# Clearing a channel under a membrane: the linear-parabolic law

**Lecturer:** A long strip of oxide lies between a flat substrate and a membrane. HF solution enters at the open edge $x=0$ and cuts the oxide back to $x=d(t)$, with $d(0)=0$. The cleared part, $0<x<d$, is the channel. These are the premises for all the problems:

- The HF concentration $C(x,t)$, in moles per volume of liquid, is uniform over the cross-section. Substrate and membrane do not react.
- The bath holds the mouth at $C(0,t)=C_b$.
- The front moves at $v=\dot d=kC_s$, where $C_s=C(d,t)$ and $k$ is constant.
- Dissolving a unit volume of oxide consumes $\beta$ moles of HF.
- HF diffuses with constant diffusivity $D$. Bath liquid fills the volume that the oxide leaves, and it moves in as a plug.

Fluxes count as positive towards the front.

## Problem 1. The HF budget at the front

*Find the diffusive flux that must reach the front when it moves at speed $v$. Then find $\beta$ for a model of TEOS oxide: silicon dioxide of assumed density 2.2 g/cm³ that dissolves by $\mathrm{SiO_2+6\,HF\to H_2SiF_6+2\,H_2O}$.*

**Solution.**

**Lecturer:** In a time $\mathrm dt$ the front clears a volume $A\,v\,\mathrm dt$, where $A$ is the cross-section of the oxide. That takes $\beta A v\,\mathrm dt$ moles of HF. Dividing by $A\,\mathrm dt$ gives

$$J=\beta v .$$

**Student:** I don't accept that yet. The slab that was oxide is now liquid, and this liquid contains HF at concentration $C_s$. Shouldn't the supply be $(\beta+C_s)v$?

**Lecturer:** The total supply, yes. But look at how it arrives. The liquid is incompressible and the cross-section is constant, so the plug that fills the vacated volume moves at the front's own speed $v$. It carries a flux $vC_s$ up to the front. Subtract that from your total:

$$(\beta+C_s)v-vC_s=\beta v .$$

What is left is the part that diffusion has to deliver. Seen from the front, the liquid next to it is at rest, so diffusion alone brings HF to the reaction.

**Student:** And the oxide thickness? A thicker layer needs more HF.

**Lecturer:** It does, in proportion to $A$, and the channel it leaves also conducts in proportion to $A$. The thickness cancels under these premises.

For $\beta$, let $m$ be the mass of one $\mathrm{SiO_2}$ unit and $\rho$ the density. A unit volume contains $\rho/m$ units, or $\rho/(N_Am)$ moles, and each mole takes six moles of HF:

$$\beta=\frac{6\rho}{N_A m}.$$

With atomic masses of 28.085 amu for silicon and 15.999 amu for oxygen, the model oxide has $\beta=$ 2.20 × 10⁵ mol/m³.

## Problem 2. The concentration at the front

*Treat the diffusion as quasi-steady: at each instant the profile is the steady diffusion profile for the present length $d$. Find $C_s$ and $v$ as functions of $d$.*

**Solution.**

**Lecturer:** Steady diffusion without sources has the same flux at every $x$, so the profile is a straight line from $C_b$ to $C_s$. Fick's law gives

$$J=D\,\frac{C_b-C_s}{d}.$$

The front needs $J=\beta v=\beta kC_s$. Setting the two equal,

$$D(C_b-C_s)=\beta k d\,C_s
\quad\Rightarrow\quad
C_s=\frac{C_b}{1+\beta k d/D}.$$

The speed follows from $v=kC_s$:

$$v=\frac{kC_b}{1+\beta k d/D}.$$

**Student:** You used a straight line in a channel that keeps getting longer and has liquid flowing into it. Isn't that a contradiction?

**Lecturer:** It is an approximation, and Problem 5 puts a bound on its error. For now it is the premise named in the problem.

**Student:** Then let me check the units. $k$ turns a concentration into a speed, so it is in m⁴/(mol s). With $\beta$ in mol/m³ and $D$ in m²/s, $\beta k/D$ comes out as an inverse length.

**Lecturer:** So define two quantities that carry the whole problem:

$$\ell=\frac{D}{\beta k},\qquad r_0=kC_b .$$

Here $r_0$ is the speed at the start, when $d=0$ and the front sees the bath concentration. In these terms

$$\frac{C_s}{C_b}=\frac{v}{r_0}=\frac{1}{1+d/\ell}.$$

At $d=\ell$ the front has half the bath concentration and runs at half its first speed.

**Student:** $C_b$ does not appear in $\ell$. A stronger bath should push the reaction harder and starve the front sooner.

**Lecturer:** It raises the demand and the supply by the same factor. Consumption is proportional to $C_s$ and the diffusive flux to $C_b-C_s$, so the ratio $C_s/C_b$ at a given length is independent of $C_b$. This rests on the first-order law $v=kC_s$.

## Problem 3. From speed to time

*Find the relation between channel length and etching time.*

**Solution.**

**Lecturer:** Separate the variables in $\dot d=kC_b/(1+\beta kd/D)$ and integrate from zero length at time zero:

$$\int_0^d\left(1+\frac{\beta k}{D}\,y\right)\mathrm dy=\int_0^t kC_b\,\mathrm dt' .$$

Both integrals are elementary, and the result is the linear-parabolic law

$$\boxed{\,d+\frac{\beta k\,d^2}{2D}=kC_b\,t\,}$$

**Student:** Where does the factor of 2 come from? At the end the diffusion path has length $d$, so I would have charged the whole channel for a path $d$.

**Lecturer:** The first slice of oxide was removed through a path of almost no length, and the last one through a path $d$. The path grows in proportion to the oxide removed, so its average over the removed length is $d/2$. Charging $d$ throughout would double the diffusion term.

Now divide the law by $kC_b$:

$$t=\frac{d}{kC_b}+\frac{\beta d^2}{2DC_b}.$$

The first term is the time needed if diffusion were infinitely fast. The second is the time needed if the reaction were infinitely fast.

**Student:** Why should the two times add? With two processes, I would expect the slower one to set the time.

**Lecturer:** The same HF passes through both steps, one after the other. Write the speed as

$$\frac1v=\frac1{kC_b}+\frac{\beta d}{DC_b}.$$

The time per unit length is a sum of two contributions at every $d$, so its integral is a sum too. If one term is much larger than the other, your rule comes back as a limit.

## Problem 4. Length at a given time

*Solve the law for $d(t)$ and find its behaviour for short and long times.*

**Solution.**

**Lecturer:** With $\ell$ and $r_0$ the law reads $d+d^2/(2\ell)=r_0t$, or

$$d^2+2\ell d-2\ell r_0t=0 .$$

The product of the roots is $-2\ell r_0t$, which is negative for $t>0$, so there is one positive root:

$$d(t)=\ell\left(\sqrt{1+\frac{2r_0t}{\ell}}-1\right).$$

For $r_0t\ll\ell$, expand the square root to first order:

$$d\simeq r_0t=kC_bt .$$

For $r_0t\gg\ell$, keep the leading term:

$$d\simeq\sqrt{2\ell r_0t}=\sqrt{\frac{2DC_bt}{\beta}} .$$

The scaled time $r_0t/\ell$ is varied in the plot, and the channel length is measured in units of $\ell$, so no other parameter has to be fixed. The full law starts along the linear limit, bends away from it and approaches the square-root limit. It stays below both.

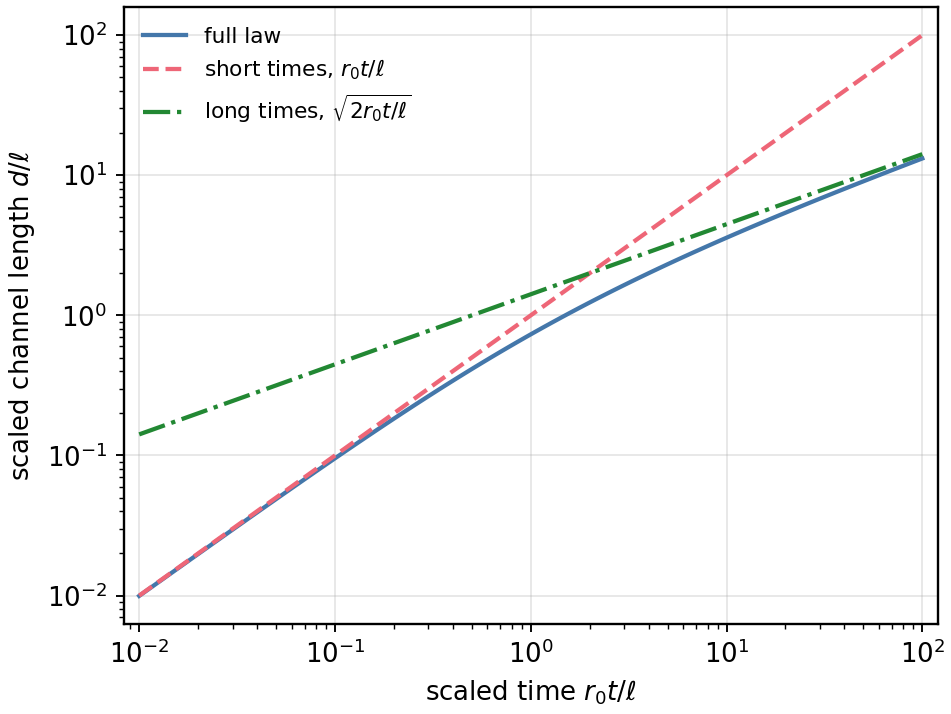

**Student:** So the crossover is at $d=\ell$?

**Lecturer:** That depends on what you compare. At $d=\ell$ the *present* speed has dropped to half of $r_0$. The two terms in the *elapsed* time become equal when $d=d^2/(2\ell)$, which is at $d=2\ell$. The elapsed time remembers the early, fast part of the etch, so its crossover comes later.

**Student:** And in the long-time limit $k$ has vanished. Then I can't get $k$ from a long channel?

**Lecturer:** Not from the leading term. Expand one order further and you have $d\simeq\sqrt{2\ell r_0t}-\ell$. The constant offset contains $k$ through $\ell=D/(\beta k)$. The initial slope gives $k$ directly as $r_0/C_b$.

## Problem 5. What the straight line costs

*Keep the time dependence and the inflow. Show that for every $k$ the law remains valid if its quadratic term is multiplied by $1+\theta$, with $|\theta|\le C_b/\beta$.*

**Solution.**

**Student:** This is the one I was waiting for.

**Lecturer:** Measure distance back from the front, $z=d(t)-x$, and write $c(z,t)$ for the concentration. In this frame the liquid is at rest, so the transport equation is pure diffusion:

$$\frac{\partial c}{\partial t}=D\frac{\partial^2c}{\partial z^2},\qquad
c(d,t)=C_b,\qquad D\,\frac{\partial c}{\partial z}\Big|_{z=0}=\beta v=\beta kC_s .$$

First, $0\le c\le C_b$. By the maximum principle for the diffusion equation, a value outside this range would have its extreme at the front.

- A maximum above $C_b$ at $z=0$ needs $\partial c/\partial z\le0$ there. The front condition makes the slope positive when $C_s>0$.
- A minimum below zero at $z=0$ needs $\partial c/\partial z\ge0$ there. The front condition makes the slope negative when $C_s<0$.

Both are contradictions.

Next, weight the concentration with the distance from the mouth:

$$M(t)=\int_0^d(d-z)\,c\,\mathrm dz .$$

**Student:** Why that weight?

**Lecturer:** It vanishes at the mouth, so the unknown slope there drops out. Differentiate, insert the diffusion equation and integrate by parts:

$$\dot M=v\int_0^dc\,\mathrm dz+D\int_0^d(d-z)\frac{\partial^2c}{\partial z^2}\,\mathrm dz
=v\int_0^dc\,\mathrm dz-\beta vd+D(C_b-C_s).$$

Integrate over time. Since $C_s=v/k$, the integral of $C_s$ is $d/k$. Let $N$ be the time integral of $v\int_0^d c\,\mathrm dz$. Then

$$M=N-\frac{\beta d^2}{2}+D\left(C_bt-\frac dk\right),$$

and after multiplication by $k/D$,

$$d+\frac{\beta kd^2}{2D}(1+\theta)=kC_bt,\qquad \theta=\frac{2(M-N)}{\beta d^2}.$$

Because $0\le c\le C_b$, both $M$ and $N$ lie between zero and $C_bd^2/2$. Their difference is at most $C_bd^2/2$ in magnitude, and so $|\theta|\le C_b/\beta$.

**Student:** So a liquid that is dilute compared with the HF demand of the solid, $C_b\ll\beta$, is enough to make $|\theta|\ll1$. Can you show me a case where you know $\theta$ itself?

**Lecturer:** Take $k\to\infty$, which forces $C_s\to0$. Try $d=2\lambda\sqrt{Dt}$ and

$$c=\beta\sqrt\pi\,\lambda\;\mathrm{erf}\!\left(\frac{z}{2\sqrt{Dt}}\right).$$

This solves the diffusion equation, and its slope at $z=0$ supplies $\beta v$. The mouth condition fixes $\lambda$:

$$\sqrt\pi\,\lambda\,\mathrm{erf}\,\lambda=\frac{C_b}{\beta}.$$

The quasi-steady law has $2\lambda^2=C_b/\beta$ instead, which is the leading term of the left side for small $\lambda$.

Take a bath with $C_b=$ 10000 mol/m³ and the model oxide of Problem 1. Then $C_b/\beta=$ 0.0455. The root is $\lambda=$ 0.1514, against 0.1509 from the quasi-steady law, and $\theta=$ −0.0076. Its magnitude is below the bound.

**Student:** The sign is negative, so the quadratic term was slightly too large. The inflow helps?

**Lecturer:** In $\theta$ the stored HF enters through $M$ and raises the time. The term $N$ lowers it. For a straight profile with $C_s=0$ you can do both integrals: $M=C_bd^2/6$ and $N=C_bd^2/4$. Hence $\theta\simeq-C_b/(6\beta)$ to first order in $C_b/\beta$.

## Problem 6. TEOS oxide beneath a silicon nitride membrane

*A long silicon nitride membrane, 1600 µm wide, covers a layer of TEOS oxide. Both long edges are open to the bath of Problem 5. Use the model oxide of Problem 1, an assumed rate coefficient $k=$ 5 × 10⁻¹² m⁴/(mol s) and an assumed diffusivity $D=$ 1.5 × 10⁻⁹ m²/s. The membrane is taken as inert and flat. Find the time to clear the oxide.*

**Solution.**

**Lecturer:** What length goes into the law?

**Student:** The membrane width?

**Lecturer:** Two fronts start at the same time from opposite edges under equal conditions. By symmetry they meet in the middle, so each clears half the width, $L=$ 800 µm. Now the two parameters:

$$r_0=kC_b,\qquad \ell=\frac{D}{\beta k}.$$

They are $r_0=$ 50 nm/s and $\ell=$ 1370 µm.

**Student:** Then I divide $L$ by $r_0$ and get 4.44 hours. $L$ is smaller than $\ell$, so we are in the linear regime and I can stop there.

**Lecturer:** Smaller is not the same as much smaller. The law gives

$$t_L=\frac{L}{r_0}\left(1+\frac{L}{2\ell}\right),$$

which is 5.75 hours. The diffusion term adds 29.3 percent to your estimate.

**Student:** What would I find if I took the wafer out at my time?

**Lecturer:** Put $t=L/r_0$ into the formula of Problem 4:

$$d=\ell\left(\sqrt{1+\frac{2L}{\ell}}-1\right).$$

Each front has then travelled 647 µm. A strip of oxide 306 µm wide still holds the membrane along its middle.

**Student:** Then I would calibrate. I etch a test piece to a quarter of $L$, measure the time and multiply by four.

**Lecturer:** Compare that with the law at four stages:

| Front position (µm) | Time from $d/r_0$ (hours) | Time from the law (hours) | $C_s/C_b$ |
|---:|---:|---:|---:|
| 200 | 1.11 | 1.19 | 0.872 |
| 400 | 2.22 | 2.55 | 0.773 |
| 600 | 3.33 | 4.07 | 0.695 |
| 800 | 4.44 | 5.75 | 0.631 |

Four times the first entry of the law is 4.77 hours, which is short of $t_L$. Multiplying by four scales the linear term correctly, but the quadratic term needs a factor of sixteen. The shortfall is

$$t_L-4\,t_{L/4}=\frac34\,\frac{L^2}{2\ell r_0},$$

or 58.6 minutes.

**Student:** And how far can the quasi-steady premise shift your answer? You promised a bound.

**Lecturer:** Problem 5 allows the quadratic term to change by the fraction $C_b/\beta$ at most. The time therefore lies within

$$\Delta t=\frac{C_b}{\beta}\,\frac{L^2}{2\ell r_0}$$

of $t_L$, on either side. That is 3.56 minutes, for the stated premises and the assumed parameters.

**Student:** Last objection. If diffusion slows us down, doubling the HF concentration should gain less than a factor of two.

**Lecturer:** Look at the law solved for time. Both terms carry $1/C_b$:

$$t_L=\frac1{C_b}\left(\frac Lk+\frac{\beta L^2}{2D}\right).$$

With $k$ and $D$ unchanged, doubling $C_b$ halves the quasi-steady time, whichever term is larger. The bound $C_b/\beta$ on the relative error of the quadratic term doubles.

**Student:** And a membrane twice as wide?

**Lecturer:** There diffusion does show. The ratio of the times is

$$\frac{t_{2L}}{t_L}=\frac{2\,(1+L/\ell)}{1+L/(2\ell)},$$

which is 2.45 for this model. It lies between 2, the value for reaction control, and 4, the value for diffusion control.